# Counting squares to estimate a contact's transmission

Every transistor needs metal contacts, and where metal meets silicon there is usually an energy barrier. Heavy doping makes it thin enough for electrons to tunnel through. How easily they do so helps to set the contact's resistance, and a rough value can be had by counting squares.

The left half of the figure shows a model contact of erbium silicide on n-type silicon, with the metal at $x=0$ and the donor charge smeared out evenly. The curves give the rate $\kappa$ at which an electron's wave decays inside the barrier, for two energies $E$ above the silicon's conduction-band edge.

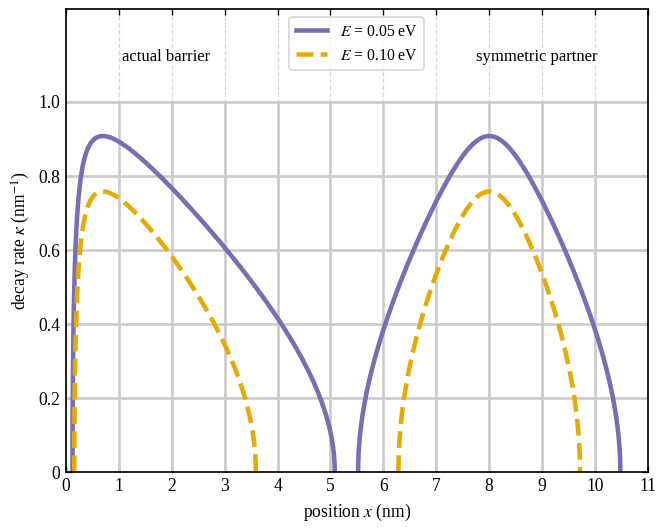

In the WKB approximation, the transmission probability is $T\approx e^{-2\theta}$, where $\theta$ is the area under the curve. One grid cell measures 1 nm by 0.2 nm$^{-1}$, so it adds 0.2 to $\theta$. For $N$ cells,

$$T\approx e^{-0.4N}.$$

Under the left solid curve, pieces included, there are about 15 cells. That gives $T\approx e^{-6}\approx 0.0025$: a few electrons in a thousand get through. The full wave equation, with the potential on both sides level with the band edge, gives 0.0042, so the count is good to about a factor of two.

Now count under the left dashed curve. The cells you lose, compared with the solid one, are the gain from an extra 0.05 eV. Each lost cell multiplies $T$ by $e^{0.4}\approx1.5$, and together they should raise it roughly tenfold.

The same rule shows why thickness matters so much. Stretch the solid curve sideways by 10% and it gains about 1.5 cells, which cuts the transmission to $e^{-0.6}\approx0.55$ of its former value. In a real contact the donors sit at random, on average about 6 nm apart, which is more than the whole base of the solid curve. The barrier is therefore thinner in some places than in others, and the thin places carry more than their share of the current.

The right half of the figure is a constructed barrier, not a second contact. Lay a ruler along $\kappa=0.4$ and compare the widths of the two solid humps, then repeat at any other height. The partner is the actual barrier cut into horizontal layers, each slid sideways until it is centred. Sliding a layer changes no area, so the cell count stays the same at both energies. Within this approximation, then, transmission data can reveal how wide the barrier is at each height, but not which side is steep. That has to come from other knowledge, here from the fact that the steep wall belongs to the metal.